# One Gaussian for Li²⁺: a wrong kinetic energy and its repair

## The attempt (wrong)

**Student:** The following attempt is wrong, but I cannot find the faulty line. I take one nonrelativistic electron bound to a fixed point nucleus of charge $Z>0$. In atomic units, with lengths in bohr ($a_0$) and energies in hartree ($E_\mathrm{h}$), the Hamiltonian is

$$\hat H=-\tfrac12\nabla^2-\frac{Z}{r},$$

and zero energy is the ionisation threshold. My normalised trial function is

$$g(r)=\left(\frac{2\alpha}{\pi}\right)^{3/4}e^{-\alpha r^2},$$

with an exponent $\alpha>0$ in units of $a_0^{-2}$, which I choose to minimise the energy.

**Lecturer:** That energy is $E=T+V$, the sum of the kinetic and potential expectation values. What do you get for each?

**Student:** The attraction to the nucleus gives

$$V=-4\pi Z\left(\frac{2\alpha}{\pi}\right)^{3/2}\int_0^\infty r\,e^{-2\alpha r^2}\,dr=-2Z\sqrt{\frac{2\alpha}{\pi}}, \tag{1}$$

since the integral equals $1/(4\alpha)$. For the kinetic energy of a Gaussian I wrote

$$T_\mathrm{w}=\frac{\alpha}{2}, \tag{2}$$

where the subscript w marks the wrong attempt. The sum of (1) and (2) has the derivative $\tfrac12-Z\sqrt{2/(\pi\alpha)}$. Setting this to zero gives

$$\alpha_\mathrm{w}=\frac{8Z^2}{\pi},\qquad E_\mathrm{w}=-\frac{4Z^2}{\pi}\qquad\text{(wrong)}. \tag{3}$$

For Li²⁺, with $Z$ = 3, the exponent is 22.92 $a_0^{-2}$ and the energy is −11.46 $E_\mathrm{h}$.

## The symptom

**Lecturer:** The ground-state energy of this Hamiltonian is $E_0=-Z^2/2$, or −4.50 $E_\mathrm{h}$ for Li²⁺. By the variational principle, a normalised trial function cannot have an energy below $E_0$. Yours binds the electron $8/\pi$ = 2.55 times as strongly as the ground state does, so it cannot be an expectation value of $\hat H$.

**Student:** A Gaussian has no cusp at the nucleus and decays faster than the ground state. Why should the bound cover a function of such a different shape?

**Lecturer:** We can prove it without assuming a cusp. Let $\psi$ be real and normalised, with $\psi$ and its gradient bounded and decaying at least exponentially. Let $\hat{\mathbf r}$ be the radial unit vector. Expand a square, then integrate the cross term by parts using $\nabla\cdot\hat{\mathbf r}=2/r$:

$$\begin{aligned}\frac12\int\left|\nabla\psi+Z\hat{\mathbf r}\,\psi\right|^2d^3r&=T+\frac{Z^2}{2}+\frac Z2\int\hat{\mathbf r}\cdot\nabla(\psi^2)\,d^3r\\&=T+V+\frac{Z^2}{2}.\end{aligned} \tag{4}$$

The left side is not negative, so $T+V\ge -Z^2/2$. Equality requires $\nabla\psi=-Z\hat{\mathbf r}\,\psi$, which gives the ground state $\psi_0=\sqrt{Z^3/\pi}\,e^{-Zr}$. Your Gaussian meets the premises, so it must obey the bound.

**Student:** But my result passes the virial test. At my minimum, $T_\mathrm{w}=4Z^2/\pi$ and $V=-8Z^2/\pi$, so $2T_\mathrm{w}=-V$.

**Lecturer:** It would pass with any positive coefficient in (2). Put $T=k\alpha$ with $k>0$, and call the resulting energy $E_k(\alpha)$. Since $T$ is proportional to $\alpha$ and $V$ to $\sqrt\alpha$,

$$\alpha\frac{dE_k}{d\alpha}=T+\frac V2.$$

At a stationary point this vanishes, and $2T=-V$ follows whatever $k$ is. The virial test therefore cannot detect a wrong $k$.

## The faulty line

**Lecturer:** The fault is line (2), which is the kinetic energy of a Gaussian in one dimension. Your function factorises as $g=f(x)f(y)f(z)$, with the normalised factor

$$f(x)=\left(\frac{2\alpha}{\pi}\right)^{1/4}e^{-\alpha x^2}.$$

Write $\langle\cdots\rangle$ for an expectation value. With $f''=(4\alpha^2x^2-2\alpha)f$ and $\langle x^2\rangle=1/(4\alpha)$,

$$-\frac12\int_{-\infty}^{\infty}f f''\,dx=\alpha-2\alpha^2\langle x^2\rangle=\frac{\alpha}{2}.$$

This is the contribution of $\partial^2/\partial x^2$. The Laplacian also contains the $y$ and $z$ derivatives, and each contributes the same amount. You combined the three-dimensional attraction with one third of the kinetic energy.

**Student:** Yet $g$ depends on the single variable $r$. Doesn't that make the problem one-dimensional?

**Lecturer:** For a spherical function, $\nabla^2g=(rg)''/r$, with primes now denoting derivatives with respect to $r$. The kinetic energy thus takes the one-dimensional form $-\tfrac12\int_0^\infty uu''\,dr$ for the function $u=\sqrt{4\pi}\,r\,g$. Because of the factor $r$, this $u$ is not a plain Gaussian, and the result for $f$ does not apply to it.

## The mended derivation

**Student:** Then I will check your factor of three in spherical coordinates. The Laplacian gives

$$\nabla^2g=g''+\frac2r\,g'=(4\alpha^2r^2-6\alpha)\,g.$$

With $\langle r^2\rangle=3\langle x^2\rangle=3/(4\alpha)$, I find

$$T=3\alpha-2\alpha^2\langle r^2\rangle=\frac{3\alpha}{2},$$

which agrees with the Cartesian count. Line (1) stands, so

$$E(\alpha)=\frac{3\alpha}{2}-2Z\sqrt{\frac{2\alpha}{\pi}}. \tag{5}$$

**Lecturer:** Complete the square in $\sqrt\alpha$ for general $k$, so that both calculations appear together:

$$E_k(\alpha)=k\left(\sqrt\alpha-\frac Zk\sqrt{\frac2\pi}\right)^2-\frac{2Z^2}{\pi k}.$$

The global minimum lies at $\alpha=2Z^2/(\pi k^2)$ and has the value $-2Z^2/(\pi k)$. Your $k=1/2$ reproduces (3). The correct $k=3/2$ gives

$$\boxed{\alpha_\mathrm{opt}=\frac{8Z^2}{9\pi},\qquad E_\mathrm{opt}=-\frac{4Z^2}{3\pi}} \tag{6}$$

The charge cancels in the ratio $E_\mathrm{opt}/E_0=8/(3\pi)$. For every $Z>0$ in this Hamiltonian, the best single Gaussian recovers 84.9 percent of the binding energy, and its energy lies above $E_0$, as (4) requires.

## The size of the error for Li²⁺

**Lecturer:** The optimum exponent varies as $1/k^2$ and the minimum as $1/k$. The slip therefore makes the exponent nine times too large and the binding energy three times too large. The mean radius of the Gaussian is

$$\langle r\rangle=4\pi\int_0^\infty r^3g^2\,dr=\sqrt{\frac{2}{\pi\alpha}}.$$

This is $1/(2Z)$ at $\alpha_\mathrm{w}$ and $3/(2Z)$ at $\alpha_\mathrm{opt}$, so your orbital is also three times too small. The same integral with $\psi_0$ gives $3/(2Z)$.

**Student:** My function is still a legitimate trial function. Could I keep its exponent and just recompute the energy?

**Lecturer:** You would get a valid upper bound, but inserting $\alpha_\mathrm{w}$ in (5) gives

$$E(\alpha_\mathrm{w})=\frac{12Z^2}{\pi}-\frac{8Z^2}{\pi}=+\frac{4Z^2}{\pi}.$$

That lies above the ionisation threshold, so it does not even show that the ion is bound. For Li²⁺ the results are:

| Calculation | Exponent ($a_0^{-2}$) | Energy ($E_\mathrm{h}$) | Mean radius ($a_0$) |
|---|---|---|---|
| Wrong attempt (3) | 22.92 | -11.459 | 0.167 |
| Wrong exponent in (5) | 22.92 | 11.459 | 0.167 |
| Mended result (6) | 2.546 | -3.820 | 0.500 |
| Ground state $\psi_0$ | not a Gaussian | -4.500 | 0.500 |

The slip puts the reported energy too low by

$$E_\mathrm{opt}-E_\mathrm{w}=\frac{8Z^2}{3\pi},$$

which is 7.64 $E_\mathrm{h}$, or 208 eV.

**Student:** The mended energy still misses $E_0$ by 0.680 $E_\mathrm{h}$, or 18.5 eV. How do I know that this is not a second slip?

**Lecturer:** Compute the gap from the left side of (4). Since $g'=-2\alpha rg$,

$$E(\alpha)-E_0=\frac12\left\langle(Z-2\alpha r)^2\right\rangle.$$

No constant $\alpha$ makes $Z-2\alpha r$ vanish at all radii, so the gap is positive for every single Gaussian. Inserting $\langle r\rangle$ and $\langle r^2\rangle$ at $\alpha_\mathrm{opt}$ gives

$$E_\mathrm{opt}-E_0=Z^2\left(\frac12-\frac{4}{3\pi}\right),$$

which is your 0.680 $E_\mathrm{h}$. This is the basis-set error of one Gaussian, and it raises the energy. The slip lowers the energy, by $16/(3\pi-8)$ = 11.2 times as much, and so carries it below the variational bound.

How do the two energies compare with that bound as the exponent varies? The plot shows both against $\alpha$, on a logarithmic axis, for $Z$ = 3: the mended curve (5) stays above $E_0$ everywhere and comes closest at $\alpha_\mathrm{opt}$ = 2.546 $a_0^{-2}$. The wrong curve falls through $E_0$ and reaches its minimum at $\alpha_\mathrm{w}$ = 22.92 $a_0^{-2}$, where the true energy of the Gaussian is already positive.

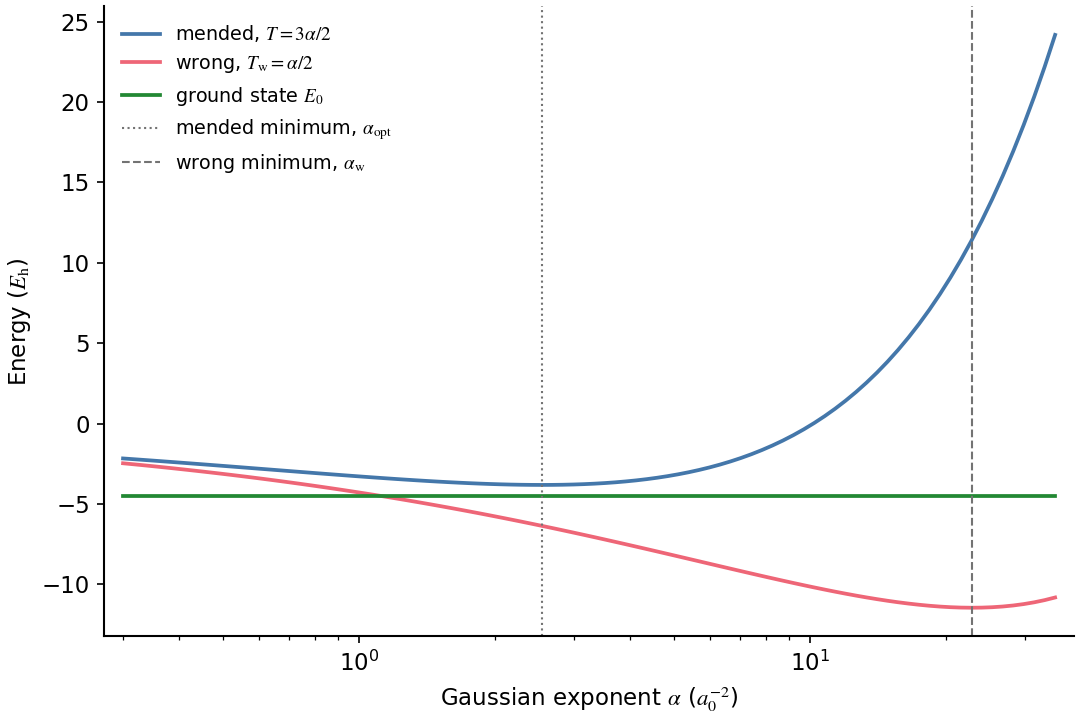

